# Where do the 4, the $X/\sinh X$ and the exponential in the Shubnikov–de Haas amplitude come from?

I am modelling a low-density GaN channel at 0.3 K in a perpendicular field of 2 T. For weak Shubnikov–de Haas oscillations I have the first harmonic of the resistance, relative to the zero-field resistance, as

$$A_1=4\,\frac{X}{\sinh X}\,e^{-\pi/\omega_c\tau_q},\qquad X=\frac{2\pi^2k_BT}{\hbar\omega_c}.\tag{1}$$

What is the smallest model that gives this in closed form? How weak is "weak"? And why does the temperature dependence give the mass, while the field dependence gives the quantum lifetime $\tau_q$?

## Answer

A density of states made of two functions of energy, a constant and one cosine, gives (1) with no remainder. The exponential is the Fourier transform of one broadened Landau level, and $X/\sinh X$ is the Fourier transform of the thermal window. The 4 arises because the cosine has twice the amplitude of its Fourier coefficient and the density of states enters the resistance twice. I solve this two-mode model first and then restore all the harmonics, which puts a number on "weak".

### Premises

1. Independent electrons occupy one parabolic subband of mass $m^*$, with energies counted from its edge. With $e>0$ and $\omega_c=eB/m^*$, the Landau levels lie at $E_N=(N+\tfrac12)\hbar\omega_c$. They are spin degenerate and hold $2eB/h$ states per unit area each. The zero-field density of states is $g_0=m^*/\pi\hbar^2$, and the sheet density is $n=g_0E_F$.
2. The amplitude of each level decays as $e^{-|t|/2\tau_q}$, so its probability decays with the time $\tau_q$. This time is independent of energy, field and temperature.
3. The Fermi energy is large: $E_F\gg\hbar\omega_c,\ \hbar/\tau_q,\ k_BT$. Accordingly the ladder is extended to all integers $N$, and smooth quantities such as the speed are taken at $E_F$. The chemical potential is held at $E_F$.
4. Scattering is elastic, successive events are independent, and their rate is proportional to the density of final states, as in the golden rule with energy-independent matrix elements.
5. The transport time $\tau_{tr}$, defined below, is independent of temperature and obeys $\omega_c\tau_{tr}\gg1$. The Hall conductivity is taken as $|\sigma_{xy}|=ne/B$.

### Disorder: one line, two modes

By premise 2 each level is a Lorentzian of half-width $\Gamma=\hbar/2\tau_q$:

$$L(\varepsilon)=\frac{\Gamma/\pi}{\varepsilon^2+\Gamma^2},\qquad \int L(\varepsilon)\,e^{i\varepsilon t/\hbar}\,d\varepsilon=e^{-|t|/2\tau_q}.$$

The density of states in units of $g_0$ is $\tilde g(E)=\hbar\omega_c\sum_N L(E-E_N)$. It has period $2\pi$ in the phase $\theta=2\pi E/\hbar\omega_c$.

To find the coefficient of $e^{is\theta}$, integrate over one period. The sum over $N$ joins the periods into the whole energy axis. What remains is the transform of a single line at $|t|=2\pi|s|/\omega_c$, times a sign $(-1)^s$ from the $\tfrac12$ in $E_N$:

$$\tilde g=\sum_{s=-\infty}^{\infty}(-\lambda)^{|s|}e^{is\theta},\qquad \lambda=e^{-\pi/\omega_c\tau_q}.\tag{2}$$

So the Dingle factor $\lambda$ is the amplitude that survives one cyclotron period.

The two-mode model keeps $s=0$ and the pair $s=\pm1$:

$$\tilde g=1-2\lambda\cos\theta.\tag{3}$$

This is non-negative for $\lambda\le\tfrac12$, and its maxima lie at the Landau levels. Dropping the cosine would remove the oscillation, so the series cannot be cut further.

### From the density of states to the resistance

An electron at the Fermi speed $v_F$ circles a guiding centre at the radius $r_c=v_F/\omega_c$. A collision that turns its velocity through an angle $\varphi$ moves the centre by $|\Delta\mathbf v|/\omega_c$. The squared length of this jump is $2r_c^2(1-\cos\varphi)$.

Define $1/\tau_{tr}$ as the zero-field collision rate weighted with $1-\cos\varphi$. By premise 4 the rate in the field is $\tilde g$ times larger. In two dimensions the diffusion constant is a quarter of the mean squared displacement per unit time, so

$$D(E)=\frac{r_c^2}{2\tau_{tr}}\,\tilde g(E).$$

The Einstein relation supplies a second factor of $\tilde g$, which counts the states that diffuse. With $n=g_0m^*v_F^2/2$,

$$\sigma_{xx}(E)=e^2g_0\,\tilde g\,D=\frac{ne^2}{m^*\omega_c^2\tau_{tr}}\,\tilde g^{\,2}.$$

For elastic scattering each energy conducts in parallel, with weight $-\partial f/\partial E$, where $f$ is the Fermi function. The resistivity is $\rho_{xx}=\sigma_{xx}/(\sigma_{xx}^2+\sigma_{xy}^2)$. The ratio $\sigma_{xx}/|\sigma_{xy}|$ is the thermal average of $\tilde g^{\,2}/\omega_c\tau_{tr}$. To leading order in this ratio, $\rho_{xx}=\sigma_{xx}(B/ne)^2$, which gives

$$\frac{\rho_{xx}}{\rho_0}=\int\left(-\frac{\partial f}{\partial E}\right)\tilde g^{\,2}\,dE,\qquad \rho_0=\frac{m^*}{ne^2\tau_{tr}}.\tag{4}$$

Here $\rho_0$ is the zero-field Drude resistivity. The transport time has dropped out of the ratio, so the lifetime left in the relative amplitude is $\tau_q$.

### Temperature: one integral

Put $x=(E-E_F)/k_BT$. The thermal weight becomes $dx/[4\cosh^2(x/2)]$, and the substitution $u=e^x$ turns its transform into a beta integral:

$$\int_{-\infty}^{\infty}\frac{e^{iax}\,dx}{4\cosh^2(x/2)}=\int_0^\infty\frac{u^{ia}\,du}{(1+u)^2}=\frac{\pi a}{\sinh\pi a}.$$

For the harmonic $\cos s\theta$ we have $a=2\pi sk_BT/\hbar\omega_c$, so $\pi a=sX$. The thermal average therefore replaces $\cos s\theta$ by $R_s\cos s\theta_F$, with

$$R_s=\frac{sX}{\sinh sX},\qquad \theta_F=\frac{2\pi E_F}{\hbar\omega_c}=\frac{2\pi B_F}{B},\qquad B_F=\frac{nh}{2e}.$$

Squaring (3) gives $1+2\lambda^2-4\lambda\cos\theta+2\lambda^2\cos2\theta$. Inserting this in (4) solves the model:

$$\boxed{\frac{\rho_{xx}}{\rho_0}=1+2\lambda^2-4\lambda R_1\cos\theta_F+2\lambda^2R_2\cos2\theta_F}\tag{5}$$

I define the amplitudes by $\rho_{xx}/\rho_0=A_0+\sum_{s\ge1}(-1)^sA_s\cos s\theta_F$. Thus $A_1$ is half the peak-to-peak swing of the first harmonic, and in a field sweep it is that harmonic's envelope. Equation (5) gives $A_1=4\lambda R_1$, which is (1), with no expansion in $\lambda$. The first harmonic has its minima at integer $B_F/B$, where $E_F$ lies midway between two levels.

### Comparison with the full ladder

Keeping every term of (2) gives two geometric series, whose sum is

$$\tilde g=\frac{1-\lambda^2}{1+2\lambda\cos\theta+\lambda^2}.\tag{6}$$

In $\tilde g^{\,2}$ the coefficient of $e^{is\theta}$, for $s\ge0$, is $(-1)^s\sum_j\lambda^{|j|+|s-j|}$. The $s+1$ terms with $0\le j\le s$ each equal $\lambda^s$. The two tails, $j<0$ and $j>s$, each add up to $\lambda^{s+2}/(1-\lambda^2)$. Hence

$$A_0^{\rm lad}=\frac{1+\lambda^2}{1-\lambda^2},\qquad A_s^{\rm lad}=2\lambda^s\left(s+A_0^{\rm lad}\right)R_s,$$

and the first harmonic is

$$A_1^{\rm lad}=\frac{4\lambda R_1}{1-\lambda^2}=\frac{X}{\sinh X}\,\frac{2}{\sinh(\pi/\omega_c\tau_q)}.\tag{7}$$

This says what "weak" means. Formula (1) falls short of (7) by the fraction $\lambda^2$, whatever the temperature. The shortfall stays below a tolerance $\delta$ when

$$\omega_c\tau_q<\frac{2\pi}{\ln(1/\delta)}.\tag{8}$$

The agreement does not extend to the second harmonic. For small $\lambda$ the ladder gives $6\lambda^2R_2$, while (5) gives $2\lambda^2R_2$. The missing $4\lambda^2R_2$ comes from the $s=\pm2$ terms that (3) discards.

### Comparison with the general statement

Replace the Lorentzian by any normalised even line shape, and let $\lambda_1$ be its transform at $t=2\pi/\omega_c$. Replace $\tilde g^{\,2}$ in (4) by any smooth function $\Phi(\tilde g)$ with $\Phi(1)=1$. For $|\tilde g-1|\ll1$ we can write $\Phi\simeq1+\Phi'(1)(\tilde g-1)$, and the same steps give, to linear order,

$$A_1=2\,\Phi'(1)\,\lambda_1\,\frac{X}{\sinh X}.$$

Each factor of (1) thus rests on its own premise:

- **The thermal factor** follows from the Fermi function and the level spacing, for any line shape and any $\Phi$.
- **The exponential** follows from the Lorentzian. A Gaussian line of standard deviation $\Gamma_G$ gives $\lambda_1=\exp[-2\pi^2(\Gamma_G/\hbar\omega_c)^2]$ instead. At fixed $\Gamma_G$ its logarithm is linear in $1/B^2$.
- **The 4** follows from $\Phi=\tilde g^{\,2}$, for which $\Phi'(1)=2$.

### Numbers

For a model of your channel I assume a mass $m^*/m_e$ = 0.2, a density $n$ = 10¹² cm⁻², a quantum lifetime $\tau_q$ = 0.5 ps and a transport time $\tau_{tr}$ = 10 ps. The results below belong to this model and are not measured properties of GaN.

At 0.3 K and 2 T the energy scales are $E_F$ = 12.0 meV, $\hbar\omega_c$ = 1.16 meV, $\Gamma$ = 0.658 meV and $k_BT$ = 0.0259 meV. The two products that govern damping and transport are $\omega_c\tau_q$ = 0.879 and $\omega_c\tau_{tr}$ = 17.6. The oscillation frequency is $B_F$ = 20.7 T, and $\rho_0$ = 71.0 Ω.

The table is for 0.3 K. Its last two columns share all five premises, so their difference isolates the higher harmonics of $\tilde g$.

| $B$ (T) | $X$ | $R_1$ | $\lambda$ | $A_1$, two modes | $A_1$, full ladder |
|---|---|---|---|---|---|
| 1 | 0.882 | 0.881 | 7.89 × 10⁻⁴ | 0.002781 | 0.002781 |
| 2 | 0.441 | 0.968 | 0.0281 | 0.1088 | 0.1089 |
| 3 | 0.294 | 0.986 | 0.0924 | 0.3643 | 0.3675 |
| 4 | 0.220 | 0.992 | 0.168 | 0.6650 | 0.6842 |

At 2 T disorder does most of the damping, since $\lambda$ = 0.0281 while $R_1$ = 0.968. The first harmonic has an amplitude of 7.72 Ω, and (1) falls short of the ladder by 0.079 %. For $\delta$ = 0.01, condition (8) holds up to 3.10 T.

The plot below shows $\rho_{xx}/\rho_0$ against $B_F/B$ for the two-mode model and the full ladder, at 0.3 K and $\tau_q$ = 0.5 ps, as the field falls from 4.1 T on the left to 2.3 T on the right. To the right of the vertical line, where (8) holds for $\delta$ = 0.01, both curves approach a damped cosine between the envelopes $1\pm A_1$ given by (1). At higher fields the rise of $A_0$ and the second harmonic lift both the maxima and the minima above these envelopes, more so for the ladder.

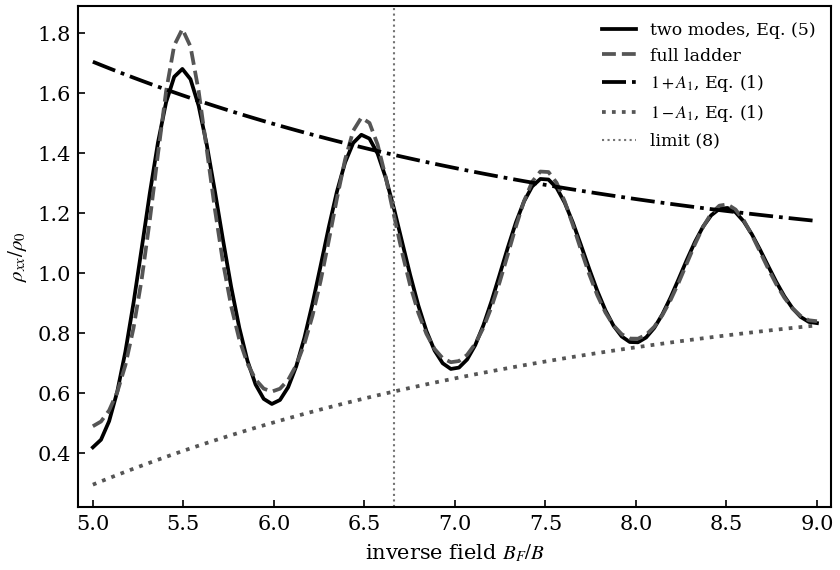

### Temperature gives the mass

At fixed field, $\lambda$ does not depend on temperature. It therefore cancels between two temperatures, in (7) as well as in (1). Doubling the temperature gives a closed form:

$$r=\frac{A_1(T)}{A_1(2T)}=\frac{\sinh2X}{2\sinh X}=\cosh X,\qquad m^*=\frac{\hbar eB}{2\pi^2k_BT}\operatorname{arcosh}r.$$

At 2 T the ladder amplitude drops from 0.1089 at 0.3 K to 0.09910 at 0.60 K. The ratio is $r$ = 1.099, which returns $m^*/m_e$ = 0.200 without any knowledge of $\tau_q$.

Differentiating $\ln r=\ln\cosh X$ shows that a small relative error in $r$ reaches the mass multiplied by $1/(X\tanh X)$. This multiplier is 5.48 for the pair starting at 0.3 K, and 0.602 for a pair starting at 1.2 K. The warmer pair gives the better mass for the same relative error in $r$.

### Field gives the lifetime

With the mass known, $R_1$ can be divided out. Equation (1) becomes a straight line in $1/B$, the Dingle plot:

$$\ln\frac{A_1}{R_1}=\ln4-\frac{\pi m^*}{e\tau_q}\,\frac1B.\tag{9}$$

The slope contains $m^*/\tau_q$, which is why the mass has to be found first. In the model its magnitude is 7.14 T.

The full ladder adds $-\ln(1-\lambda^2)$ to the right side of (9). This term grows with field and steepens the plot, so a straight line underestimates $\tau_q$. A line through the ladder values at 1 and 2 T returns 0.4999 ps. A line through those at 2 and 4 T returns 0.4924 ps, against the assumed 0.5 ps.

### Relaxing two premises

**Fixed density.** If $n$ is fixed, the chemical potential oscillates. Take $T=0$, and let $\theta_\mu$ be the phase $\theta$ at the chemical potential. Counting states from $E=0$ gives $\theta_F=\int_0^{\theta_\mu}\tilde g\,d\theta$, where $\theta_F=2\pi B_F/B$ as before. With (6) this yields

$$\tan\frac{\theta_F}{2}=\frac{1-\lambda}{1+\lambda}\tan\frac{\theta_\mu}{2},\qquad \tilde g(\theta_\mu)=\frac{1+\lambda^2-2\lambda\cos\theta_F}{1-\lambda^2}.$$

Squaring gives $A_1=4\lambda(1+\lambda^2)/(1-\lambda^2)^2$. The leading term is again $4\lambda$, and the relative correction is $3\lambda^2$ in place of $\lambda^2$ at lowest order.

**Zeeman splitting.** Return to fixed chemical potential and let scattering conserve spin. The two spin ladders are shifted by $\pm g^*\mu_BB/2$, where $g^*$ is the Landé factor and $\mu_B$ the Bohr magneton. Each carries half of (4), with its phase shifted by $\pm\pi g^*m^*/2m_e$. Their sum multiplies the first harmonic by

$$\cos\frac{\pi g^*m^*}{2m_e}.$$

For an assumed $g^*$ = 2 this factor is 0.809, so the 4 in (1) becomes 3.24. The factor is independent of both $T$ and $B$. It shifts the intercept of (9) and leaves the extracted mass and lifetime unchanged.